Dear Clara,

The exponent $\nu_\parallel$ with which the lateral correlation length of a wetting film diverges depends, in the model below, on one number,
\begin{equation}
\omega=\frac{k_BT\,\kappa^2}{4\pi\Sigma},
\end{equation}
where $\Sigma$ is the stiffness of the interface bounding the film and $1/\kappa$ is the decay length of its interaction with the wall. Six problems lead from the model to the value for your simple cubic lattice gas.

The premises are these. The interface has height $l(\mathbf r)$ above a planar wall, $\mathbf r$ has two components, and the energy is
\begin{equation}
H[l]=\int d^2r\left[\frac{\Sigma}{2}(\nabla l)^2+W(l)\right],
\end{equation}
with constant $\Sigma$ and a cutoff $\Lambda$ on the wavenumbers. The bulk phases coexist. For $l>0$ the potential is $W=a\,t\,e^{-\kappa l}+B\,e^{-2\kappa l}$ with $a,B>0$. The temperature variable $t$ is negative on the side where the film is bound at mean-field level. The wall is a step of finite height at $l<0$, because an infinite step would make the averages below infinite at every $l$. The flow of $W$ is kept to first order in $W$.

I use the scaled variables $x=\kappa l$ and $w=\kappa^2W/(\Sigma\Lambda^2)$, so that the starting potential is
\begin{equation}
w_0(x)=\begin{cases}h, & x<0,\\ -\tau e^{-x}+b\,e^{-2x}, & x>0,\end{cases}
\end{equation}
with $\tau=-\kappa^2at/(\Sigma\Lambda^2)$, $b=\kappa^2B/(\Sigma\Lambda^2)$ and $h>0$. Since $\tau$ is proportional to $-t$, an exponent in $\tau$ is also the exponent in $|t|$ when the transition lies at $t=0$.

\subsection*{Problem 1: the linear flow}
Integrate out the modes with $\Lambda e^{-s}<q<\Lambda$ and restore the cutoff. How does $w$ change, and how does one read off $\xi_\parallel$?

\textbf{Solution.} Split $l$ into slow and fast parts. To first order in $W$, the slow part feels $W$ averaged over the fast part, whose weight is the Gaussian set by the gradient term. By equipartition its variance is
\begin{equation}
\langle l_>^2\rangle=\int_{\Lambda e^{-s}}^{\Lambda}\frac{q\,dq}{2\pi}\,\frac{k_BT}{\Sigma q^2}=\frac{k_BT}{2\pi\Sigma}\,s=\frac{2\omega s}{\kappa^2}.
\end{equation}
Shrinking lateral lengths by $e^{s}$ restores the cutoff and multiplies the potential per area by $e^{2s}$. In two lateral dimensions the gradient term is unchanged by this step, so $l$ needs no rescaling. Hence
\begin{equation}
w_s(x)=e^{2s}\int_{-\infty}^{\infty}dy\,\frac{e^{-(x-y)^2/(4\omega s)}}{\sqrt{4\pi\omega s}}\,w_0(y).
\end{equation}
Near a minimum of $W_s$ the correlation length in shrunken units is $\sqrt{\Sigma/W_s''}$. I stop the flow when this equals $1/\Lambda$:
\begin{equation}
w_s'(x)=0,\qquad w_s''(x)=1,\qquad \xi_\parallel=e^{s}/\Lambda .
\end{equation}
This matching condition is a further premise. A diverging $\xi_\parallel$ means $s\to\infty$.

\subsection*{Problem 2: what the wall does to the exponentials}
Evaluate $w_s$, and find its form at large $s$ for fixed $u=x/(2\omega s)>0$.

\textbf{Solution.} Completing the square gives
\begin{equation}
w_s=e^{2s}\left[\frac h2\,\mathrm{erfc}\frac{x}{\sqrt{4\omega s}}-\tau E_1+b\,E_2\right],
\end{equation}
\begin{equation}
E_n=\frac12\,e^{-nx+n^2\omega s}\,\mathrm{erfc}\frac{2n\omega s-x}{\sqrt{4\omega s}} .
\end{equation}
Let $g=e^{-x^2/(4\omega s)}/\sqrt{4\pi\omega s}$. From $\mathrm{erfc}(y)\simeq e^{-y^2}/(y\sqrt\pi)$ for large positive $y$ and $\mathrm{erfc}(-y)=2-\mathrm{erfc}(y)$, the wall term in the bracket becomes $hg/u$, and
\begin{equation}
E_n\simeq\begin{cases} g/(n-u), & u<n,\\ e^{-nx+n^2\omega s}-g/(u-n), & u>n.\end{cases}
\end{equation}
An exponential therefore keeps its own shape only at $u>n$. At $u<n$ it is replaced by the Gaussian $g$, which comes from interface excursions down to the wall. The three regimes follow from where the minimum sits: $u>2$, $1<u<2$ or $u<1$.

\subsection*{Problem 3: weak fluctuations, $\omega<1/2$}
Assume $u>2$ at the minimum, find $\nu_\parallel$, and check the assumption.

\textbf{Solution.} Both exponentials survive:
\begin{equation}
w_s\simeq e^{2s}\left[-\tau e^{-x+\omega s}+b\,e^{-2x+4\omega s}\right].
\end{equation}
The minimum lies at $x=\ln(2b/\tau)+3\omega s$, and its curvature is
\begin{equation}
w_s''=\frac{\tau^2}{2b}\,e^{2(1-\omega)s}.
\end{equation}
Setting this to 1 gives
\begin{equation}
\xi_\parallel=\frac1\Lambda\left(\frac{\sqrt{2b}}{\tau}\right)^{1/(1-\omega)},\qquad \nu_\parallel=\frac1{1-\omega}.
\end{equation}
At matching $x=(1+2\omega)s+\tfrac12\ln(2b)$, so $u\to(1+2\omega)/(2\omega)$, which exceeds 2 when $\omega<1/2$. The omitted Gaussian terms are of order
\begin{equation}
e^{2s}g\sim s^{-1/2}\exp\left[-\frac{(1-2\omega)^2}{4\omega}\,s\right],
\end{equation}
which vanishes as $s\to\infty$.

\subsection*{Problem 4: intermediate fluctuations, $1/2<\omega<2$}
Repeat the analysis for $1<u<2$, including the leading logarithm.

\textbf{Solution.} The attraction is still exponential, but the repulsion is now Gaussian:
\begin{equation}
w_s\simeq e^{2s}\left[-\tau e^{-x+\omega s}+C(u)\,g\right],\qquad C=\frac hu+\frac b{2-u}+\frac{\tau}{u-1}>0 .
\end{equation}
Each derivative of $g$ with respect to $x$ brings a factor $-u$, while derivatives of $u$ and $C$ are smaller by $1/s$. To leading order the two matching conditions read
\begin{equation}
\tau e^{-x+\omega s}=u\,C\,g,\qquad e^{2s}\,u(u-1)\,C\,g=1 .
\end{equation}
The second one fixes the position:
\begin{equation}
\frac{x^2}{4\omega s}=2s-\frac12\ln s+O(1)
\quad\Rightarrow\quad
x=\sqrt{8\omega}\,s-\sqrt{\frac{\omega}{8}}\,\ln s+O(1).
\end{equation}
Together they give $\tau\,e^{(2+\omega)s-x}=1/(u-1)$, and therefore
\begin{equation}
\ln\frac1\tau=\left(\sqrt2-\sqrt\omega\right)^2s+\sqrt{\frac{\omega}{8}}\,\ln s+O(1).
\end{equation}
Since $s=\ln(\Lambda\xi_\parallel)$,
\begin{equation}
\xi_\parallel\sim\tau^{-\nu_\parallel}\left(\ln\frac1\tau\right)^{-\nu_\parallel\sqrt{\omega/8}},\qquad
\nu_\parallel=\frac1{(\sqrt2-\sqrt\omega)^2}.
\end{equation}
The assumption is consistent: $u\to\sqrt{2/\omega}$, which lies between 1 and 2 precisely when $1/2<\omega<2$. Both formulas for $\nu_\parallel$ tend to 2 as $\omega\to1/2$, and the second diverges as $\omega\to2$.

\subsection*{Problem 5: strong fluctuations, $\omega>2$}
Where is the transition now, and how does $\xi_\parallel$ diverge?

\textbf{Solution.} The scale $e^{2s}g\sim1$ now sits at $u_*=\sqrt{2/\omega}<1$, where the attraction has become Gaussian too:
\begin{equation}
w_s\simeq e^{2s}g\,M(u),\qquad M(u)=\frac hu-\frac{\tau}{1-u}+\frac b{2-u}.
\end{equation}
$M$ changes from positive to negative at the point $u_0$ where
\begin{equation}
\tau=(1-u_0)\left(\frac h{u_0}+\frac b{2-u_0}\right).
\end{equation}
The right side falls as $u_0$ grows, with slope $-[h/u_0^2+b/(2-u_0)^2]$, so a stronger attraction lowers $u_0$. Near $u_0$ the potential varies as $e^{(2-\omega u_0^2)s}$. This grows with $s$ if $u_0<u_*$ and decays if $u_0>u_*$, so the film unbinds at $u_0=u_*$, that is, at
\begin{equation}
\tau_c=(1-u_*)\left(\frac h{u_*}+\frac b{2-u_*}\right)>0 .
\end{equation}
The transition is thus shifted away from $t=0$.

For $\tau$ slightly above $\tau_c$, the minimum lies at $x-2\omega su_0\simeq1/u_0$. With $m=-M'(u_0)$ the curvature there is
\begin{equation}
w_s''\simeq\frac{m\,u_0}{2\,\mathrm e\,\omega s\sqrt{4\pi\omega s}}\,e^{(2-\omega u_0^2)s},
\end{equation}
where $\mathrm e$ is the base of natural logarithms. Corrections to $M$ of order $1/s$ change the exponent by $O(1)$, so matching requires $(2-\omega u_0^2)s=\tfrac32\ln s+O(1)$. With $\delta=\tau-\tau_c$, expansion about $u_*$ gives $2-\omega u_0^2\simeq A\delta$, and hence
\begin{equation}
\ln(\Lambda\xi_\parallel)\simeq\frac{3}{2A\delta}\,\ln\frac1\delta,\qquad
A=\frac{2\sqrt{2\omega}}{h/u_*^2+b/(2-u_*)^2}.
\end{equation}
This is an essential singularity: $\xi_\parallel$ grows faster than any power of $1/\delta$.

\subsection*{Problem 6: the simple cubic Ising lattice gas}
Your lattice gas has nearest-neighbour attraction and a short-range wall potential, at liquid--vapour coexistence. Take $\omega=0.8$ at the wetting transition. What do the formulas predict?

\textbf{Solution.} I take the (001) interface to be rough, with the energy $H[l]$ above. The fourfold symmetry of this face makes the quadratic gradient term isotropic, so one stiffness $\Sigma$ suffices. It is the stiffness, not the surface tension, that enters $\omega$.

Since $1/2<0.8<2$, Problem 4 applies:
\begin{equation}
\nu_\parallel=\frac{1}{(\sqrt2-\sqrt{0.8})^2}=3.70.
\end{equation}
The mean-field value, reached as $\omega\to0$, is 1. If $\omega$ is known only to lie between 0.75 and 0.85, then $\nu_\parallel$ lies between 3.33 and 4.13, so a fitted exponent should be compared with theory at a stated $\omega$.

The exponent $\nu_\parallel$ is plotted on a logarithmic scale against $\omega$, using the result of Problem 3 below $\omega=1/2$ and that of Problem 4 above it. The two branches join without a kink, and the curve steepens towards the divergence at $\omega=2$. Your lattice gas, at $\omega=0.8$, lies on the second branch.

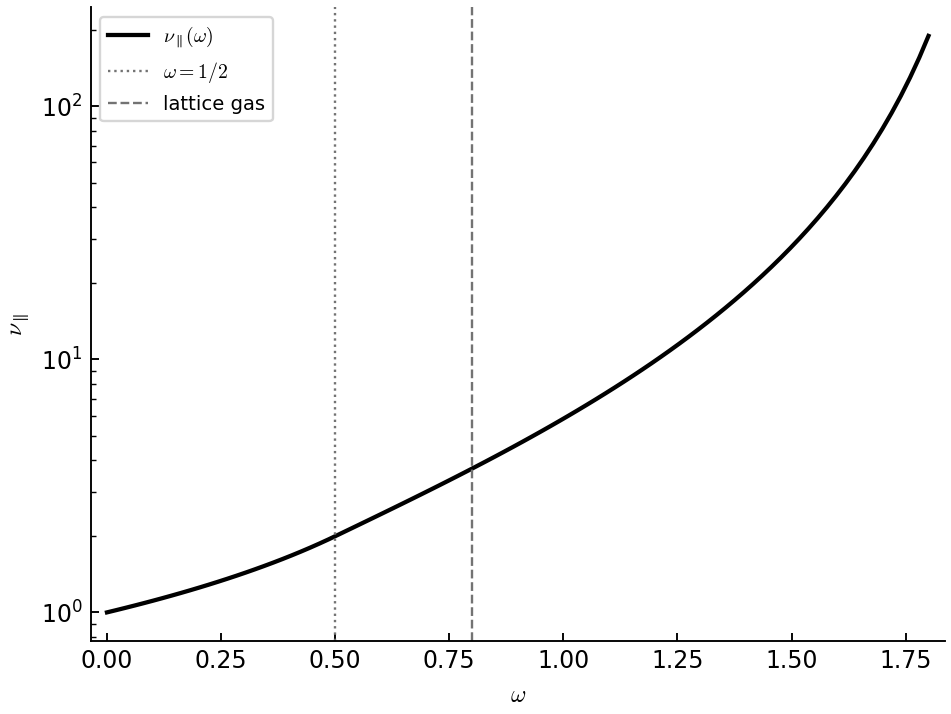

You can check the asymptotics against the full error-function form of Problem 2. Take the assumed model amplitudes $b=1$ and $h=1$, and solve $w_s'=0$, $w_s''=1$ numerically for $x$ and $\tau$ at $s=60$ and $s=120$. The increase of $\ln(1/\tau)$ per unit $s$ is 0.2736. Problem 4 predicts
\begin{equation}
\frac1{\nu_\parallel}+\sqrt{\frac{\omega}{8}}\;\frac{\ln(s_2/s_1)}{s_2-s_1}=0.2738,
\end{equation}
of which the pure power supplies 0.2702. The two slopes agree to within half a percent.

Two consequences bear on your measurements, both in the limit of large $\xi_\parallel$.

First, suppose finite-size effects set in when $\xi_\parallel$ reaches a fixed fraction of the lateral box size $L$. Doubling $L$ then multiplies the value of $|t|$ at onset by
\begin{equation}
2^{-1/\nu_\parallel}=0.829,
\end{equation}
whereas the mean-field exponent would give $1/2$. Larger boxes therefore bring you closer to the transition much more slowly than mean-field theory suggests.

Second, the film thickness follows $\kappa l\simeq\sqrt{8\omega}\,\ln(\Lambda\xi_\parallel)$. Each tenfold increase of $\xi_\parallel$ thickens the film by $5.83/\kappa$, compared with $2.30/\kappa$ in the mean-field limit $\omega\to0$ of Problem 3.